\section*{Quantities and premises}

I follow one surface through repeated cycles. Each cycle has a chlorination half-step, then an ion removal half-step. The question is how much silicon leaves per cycle once the cycles repeat themselves, when neither half-step runs to completion.

The surface offers $N$ chlorine sites per unit area. A site is empty or holds one chlorine atom, and the coverage is the filled fraction of sites, averaged over the area. My premises are these.

\begin{enumerate}
\item Chlorination leaves a fraction $a$ of the sites that were empty at its start unfilled. Filled sites stay filled, and no silicon leaves.
\item Ion removal leaves a fraction $b$ of the chlorine present at its start behind, still bound to surface sites. No chlorine is supplied during this half-step.
\item Each chlorine atom that leaves takes $q$ silicon atoms with it on average. No silicon leaves without chlorine.
\item Each departing chlorine atom leaves one empty site behind, on freshly exposed silicon where silicon has gone. The site density $N$ therefore stays constant.
\item The purges between the half-steps change nothing. The fractions $a$ and $b$ are the same in every cycle and everywhere on the area, with $0\le a<1$ and $0\le b<1$.
\end{enumerate}

Note the two different reference quantities: $a$ counts against the empty sites, $b$ against the filled ones. This is what couples the half-steps.

\section*{The coverage map of one cycle}

Let $x_k$ be the coverage just before chlorination in cycle $k$, and $y_k$ the coverage just after it. Before chlorination the empty fraction is $1-x_k$. By premise 1, the part $a(1-x_k)$ is still empty afterwards, so
\begin{equation}
y_k = 1-a(1-x_k) = 1-a+a x_k .
\label{eq:chlor}
\end{equation}
By premise 2, removal leaves the coverage $b y_k$, and the next cycle starts from it:
\begin{equation}
x_{k+1}=b y_k .
\label{eq:rem}
\end{equation}
I write \eqref{eq:chlor} for cycle $k+1$ and insert \eqref{eq:rem}:
\begin{equation}
y_{k+1}=1-a+ab\,y_k .
\label{eq:map}
\end{equation}

\section*{The steady cycle and the approach to it}

In the steady cycle $y_{k+1}=y_k=y_*$. Equation \eqref{eq:map} then gives $y_*(1-ab)=1-a$. Since $ab<1$, I may divide:
\begin{equation}
y_*=\frac{1-a}{1-ab},\qquad
x_*=b y_*=\frac{b(1-a)}{1-ab}.
\label{eq:fixed}
\end{equation}

I still have to show that the cycles settle there. Subtracting $y_*=1-a+ab\,y_*$ from \eqref{eq:map} leaves
\begin{equation}
y_{k+1}-y_*=ab\,(y_k-y_*) .
\label{eq:dev}
\end{equation}
Each cycle multiplies the deviation by $ab$. Because $0\le ab<1$, the deviation tends to zero from any starting coverage, and the steady state is unique.

For a surface that starts free of chlorine, $x_1=0$ and $y_1=1-a$. Repeated use of \eqref{eq:map} builds a geometric sum:
\begin{equation}
y_k=(1-a)\sum_{j=0}^{k-1}(ab)^j=\frac{1-a}{1-ab}\left[1-(ab)^k\right].
\label{eq:transient}
\end{equation}

The same facts follow from the states of a single site. I collect the filled and empty fractions in a column vector, in that order. The two half-steps act on it as
\begin{equation}
C=\begin{pmatrix}1&1-a\\0&a\end{pmatrix},\qquad
D=\begin{pmatrix}b&0\\1-b&1\end{pmatrix}.
\label{eq:matrices}
\end{equation}
One full cycle is $DC$, with trace $1+ab$ and determinant $ab$. Its characteristic polynomial is therefore
\begin{equation}
\det(z-DC)=z^2-(1+ab)z+ab=(z-1)(z-ab).
\end{equation}
The eigenvalue 1 belongs to the steady state and the eigenvalue $ab$ to the decaying deviation, in agreement with \eqref{eq:dev}.

\section*{From chlorine to etch per cycle}

The chlorine removed in cycle $k$, as a fraction of all sites, is
\begin{equation}
r_k=y_k-b y_k=(1-b)y_k .
\label{eq:removed}
\end{equation}
By premise 3 this takes away $qNr_k$ silicon atoms per unit area. With $n$ silicon atoms per unit volume of the crystal, the area-averaged thickness lost is
\begin{equation}
\mathrm{EPC}_k=\frac{qN}{n}\,r_k .
\label{eq:thickness}
\end{equation}
For $a=b=0$, equations \eqref{eq:chlor} and \eqref{eq:removed} give $r_k=1$, hence
\begin{equation}
\mathrm{EPC}_{\mathrm{sat}}=\frac{qN}{n}.
\label{eq:sat}
\end{equation}
I insert $y_*$ from \eqref{eq:fixed} into \eqref{eq:removed} and divide \eqref{eq:thickness} by \eqref{eq:sat}. The steady ratio, which I call $\rho$, is
\begin{equation}
\boxed{\;\rho=\frac{\mathrm{EPC}}{\mathrm{EPC}_{\mathrm{sat}}}=\frac{(1-a)(1-b)}{1-ab}\;}
\label{eq:result}
\end{equation}

The chlorine balance gives a second route. In the steady cycle the uptake must equal the loss. The uptake is the filled part of the empty sites:
\begin{equation}
(1-a)(1-x_*)=(1-a)\,\frac{1-ab-b+ab}{1-ab}
=\frac{(1-a)(1-b)}{1-ab}.
\end{equation}
This equals the removed fraction, as it must.

\section*{What the denominator does}

From a chlorine-free start the first cycle has $y_1=1-a$, so its ratio is the plain product $(1-a)(1-b)$. The steady ratio is larger by the factor $1/(1-ab)$ whenever $ab>0$. The reason is visible in \eqref{eq:chlor}: chlorine left behind by the ions reduces the number of sites that the next pulse must fill.

The reciprocal of \eqref{eq:result} separates the two shortfalls. I use
\begin{equation}
1-ab-(1-a)(1-b)=a+b-2ab=a(1-b)+b(1-a)
\end{equation}
and divide by $(1-a)(1-b)$:
\begin{equation}
\frac{1}{\rho}-1=\frac{a}{1-a}+\frac{b}{1-b}.
\label{eq:recip}
\end{equation}
Each half-step contributes its own term, and the terms add. Both are non-negative, so dropping either one gives a bound: $\rho\le 1-a$ and $\rho\le 1-b$. A complete half-step cannot make up for the shortfall of the other one.

The sensitivity to the chlorination shortfall follows by differentiation at fixed $b$:
\begin{equation}
\frac{\partial\rho}{\partial a}
=(1-b)\,\frac{-(1-ab)+b(1-a)}{(1-ab)^2}
=-\left(\frac{1-b}{1-ab}\right)^2 .
\label{eq:sens}
\end{equation}
Since $1-ab-(1-b)=b(1-a)\ge 0$, the magnitude is at most 1, and it reaches 1 at $b=0$. With full removal, a change in the unfilled fraction passes one to one into the etch ratio:
\begin{equation}
\rho=1-a\qquad(b=0).
\label{eq:full}
\end{equation}
The factor $ab$ in \eqref{eq:dev} then vanishes too, so every cycle that follows a removal half-step is already steady.

\section*{Linking the fractions to pulse and fluence}

To put numbers in, I need $a$ for a given pulse. Let $\Gamma$ be the flux of Cl$_2$ molecules onto the surface. I take the mean number of chlorine atoms bound per incident molecule as $\nu(1-\theta)$ at coverage $\theta$, with constant $\nu$. For the empty fraction $u=1-\theta$ this means
\begin{equation}
\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=\frac{N}{\nu\Gamma}.
\end{equation}
At constant flux the solution is $u(t)=u(0)e^{-t/\tau}$. A pulse of duration $t_c$ thus leaves the fraction
\begin{equation}
a=\frac{u(t_c)}{u(0)}=e^{-t_c/\tau},
\label{eq:a}
\end{equation}
which does not depend on the starting coverage, as premise 5 demands.

This independence comes from the first-order law. For a second-order law $du/dt=-\kappa u^2$, integration gives
\begin{equation}
\frac{u(t)}{u(0)}=\frac{1}{1+\kappa t\,u(0)},
\end{equation}
and the unfilled fraction depends on $u(0)$. With full removal, however, each chlorination after a removal half-step starts from $u(0)=1$. The fraction $a$ then repeats from cycle to cycle under this law as well, and \eqref{eq:full} holds with $a=1/(1+\kappa t_c)$.

For the flux I assume an ideal gas in equilibrium at temperature $T$ and pressure $p$, with molecular mass $m$. Its number density is $p/(k_BT)$. Averaging the velocity component towards the surface over the Maxwell distribution gives
\begin{equation}
\Gamma=\frac{p}{k_BT}\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v\,e^{-mv^2/(2k_BT)}\,dv
=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:flux}
\end{equation}

For the ions I take a constant clearing cross-section $\sigma$ per filled site. The coverage then obeys $d\theta/d\Phi=-\sigma\theta$ with ion fluence $\Phi$, so
\begin{equation}
b=e^{-\sigma\Phi}.
\label{eq:b}
\end{equation}
Full removal is the limit of large fluence, $b\to0$.

\section*{Illustration: short Cl$_2$ pulse, full Ar removal}

I treat a model surface of the Si(100) kind, initially free of chlorine. Its assumed parameters are $N=14$ nm$^{-2}$, $n=50$ nm$^{-3}$, $q=0.5$ and $\nu=0.2$. The value of $q$ corresponds to SiCl$_2$ as the departing product. The results below belong to this model.

Equation \eqref{eq:sat} gives $\mathrm{EPC}_{\mathrm{sat}}=0.140$ nm. The gas is Cl$_2$ with molecular mass 70.9 amu at 300 K and 0.02 Pa, held constant during a pulse of 0.2 s. From \eqref{eq:flux} the flux is 361 nm$^{-2}$ s$^{-1}$, and the filling time is $\tau=0.194$ s. Equation \eqref{eq:a} then yields
\begin{equation}
a=0.356,\qquad \rho=1-a=0.644,\qquad \mathrm{EPC}=0.0901\ \mathrm{nm}.
\end{equation}
After 50 cycles the mean depth is 4.51 nm, against 7 nm for saturated half-steps.

To see the denominator at work, I keep the pulse and cut the ion fluence to 12 nm$^{-2}$. With an assumed cross-section $\sigma=0.1$ nm$^2$, equation \eqref{eq:b} gives $b=0.301$. The deviation shrinks by the factor $ab=0.107$ per cycle. The ratios $\mathrm{EPC}_k/\mathrm{EPC}_{\mathrm{sat}}$ from \eqref{eq:transient} and \eqref{eq:removed} are:

\begin{center}
\begin{tabular}{lcc}
\hline
Cycle & Full removal & Reduced fluence\\
\hline
1 & 0.6438 & 0.4499\\
2 & 0.6438 & 0.4982\\
3 & 0.6438 & 0.5034\\
Steady & 0.6438 & 0.5040\\
\hline
\end{tabular}
\end{center}

The steady etch per cycle at reduced fluence is 0.0706 nm.

Last, I ask which pulse brings the steady ratio to 0.95. With full removal, \eqref{eq:full} and \eqref{eq:a} give
\begin{equation}
t_c=-\tau\ln(1-\rho)=0.580\ \mathrm{s}.
\end{equation}
At the reduced fluence no pulse length reaches this target, because $\rho\le1-b=0.699$.

The plot below shows the steady ratio $\rho$ against the pulse duration $t_c$ at 0.02 Pa and 300 K, for full removal and for the reduced fluence of 12 nm$^{-2}$. With full removal the curve crosses the target at 0.580 s and goes on towards 1. At the reduced fluence it levels off at the bound $1-b$, well below the target.

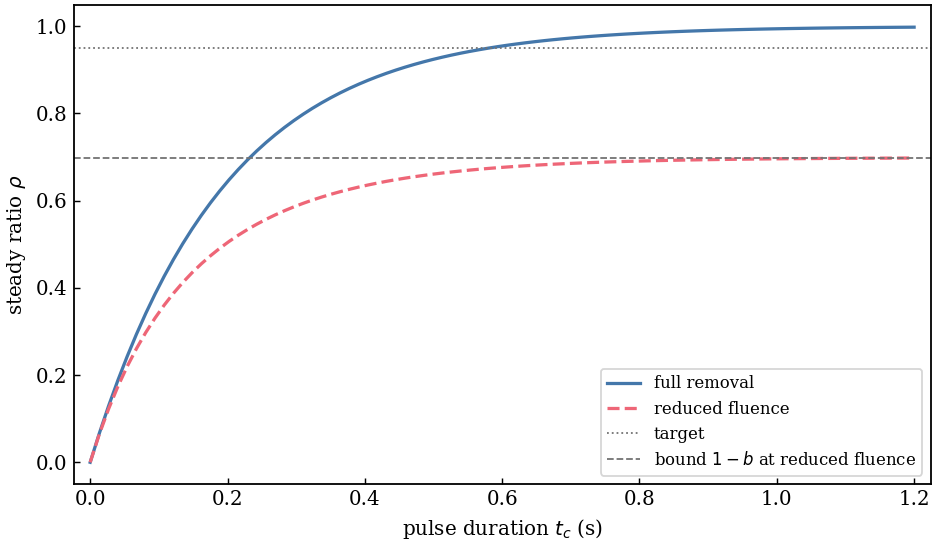

